# How an orbital that vanishes at a point can flip a potential there

Some exchange potentials used for band gaps have an adjustable strength $c$. Raising $c$ adds a multiple of

$$W = v_{BR} + 3v_\tau .$$

The first term is negative: it is the attraction to a model of the exchange hole, the one electron's worth of same-spin density missing around an electron. The second is positive and measures how steeply the orbitals vary:

$$3v_\tau = 0.616\sqrt{\tau/\rho}\ \text{hartree},\qquad \tau=\sum_i|\nabla\psi_i|^2,\quad \rho=\sum_i\psi_i^2 ,$$

with lengths in bohr.

## Two orbitals from two exponentials

Put a hydrogen 1s function, $e^{-r}$ apart from its normalization, on each of two nuclei 6 bohr apart, and leave its shape fixed. The sum of the two is $\sigma_g$, the difference $\sigma_u$. On the axis between the nuclei, with $z$ measured from the midpoint,

$$\sigma_g\propto\cosh z,\qquad \sigma_u\propto\sinh z .$$

At $z=0$, $\sigma_g$ has a value but no slope, while $\sigma_u$ has a slope but no value. Filling $\sigma_u$ with an electron of the same spin therefore leaves the midpoint density unchanged, but not $\tau$.

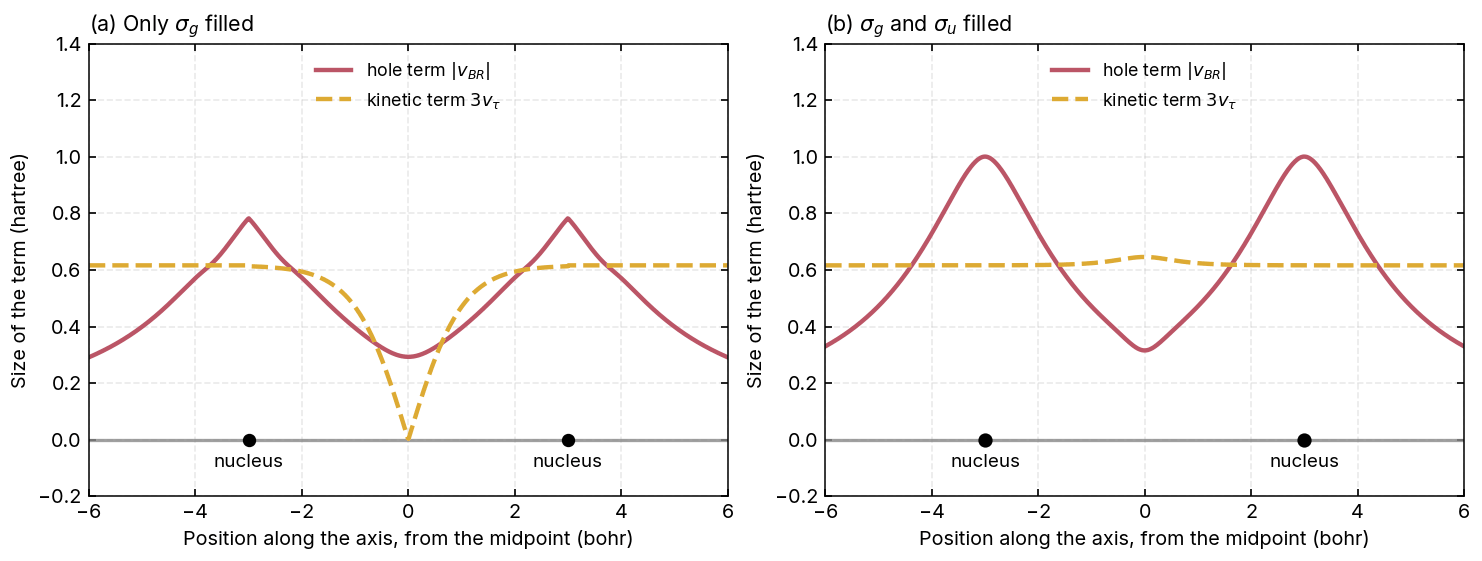

## Reading the curves

**The dashed curve in (a).** For one orbital, $\sqrt{\tau/\rho}=|\nabla\psi|/\psi$. Between the nuclei this is $|\tanh z|$, which gives the sharp notch at the centre. Beyond them both exponentials decay together, the ratio is 1, and the curve is flat, however thin the density becomes.

**The dashed curve in (b).** If $\sinh z$ and $\cosh z$ entered with equal weight, $\tau$ and $\rho$ would both be proportional to $\cosh^2z+\sinh^2z$, and the line would be perfectly flat. The small bump comes from normalization: with $S$ the overlap of the two 1s functions, $\sigma_u^2$ carries a weight larger by $(1+S)/(1-S)$. At the midpoint this factor is exactly $\tau/\rho$. Read the height of the bump, divide by 0.616 and square: you get about 1.1, so $S\approx0.05$.

**The solid curves.** At a nucleus, the density cusp centres the model hole on the nucleus. The hole must hold one electron and match the local density. With only $\sigma_g$ filled, that density is about half as large, so the hole is wider by about $2^{1/3}$ and its attraction weaker by the same factor. Compare the peak heights in the two panels: their ratio is close to 0.8, not one half.

At the midpoint the solid curves nearly agree. The true hole there is identical in both cases; the slight difference comes from an adjusted constant in the model.

Now compare solid with dashed at $z=0$. Where dashed is higher, $W>0$ and raising $c$ lifts the potential; where solid is higher, raising $c$ lowers it. The order reverses between the panels, at the same density, because $\sigma_u$ contributes its slope.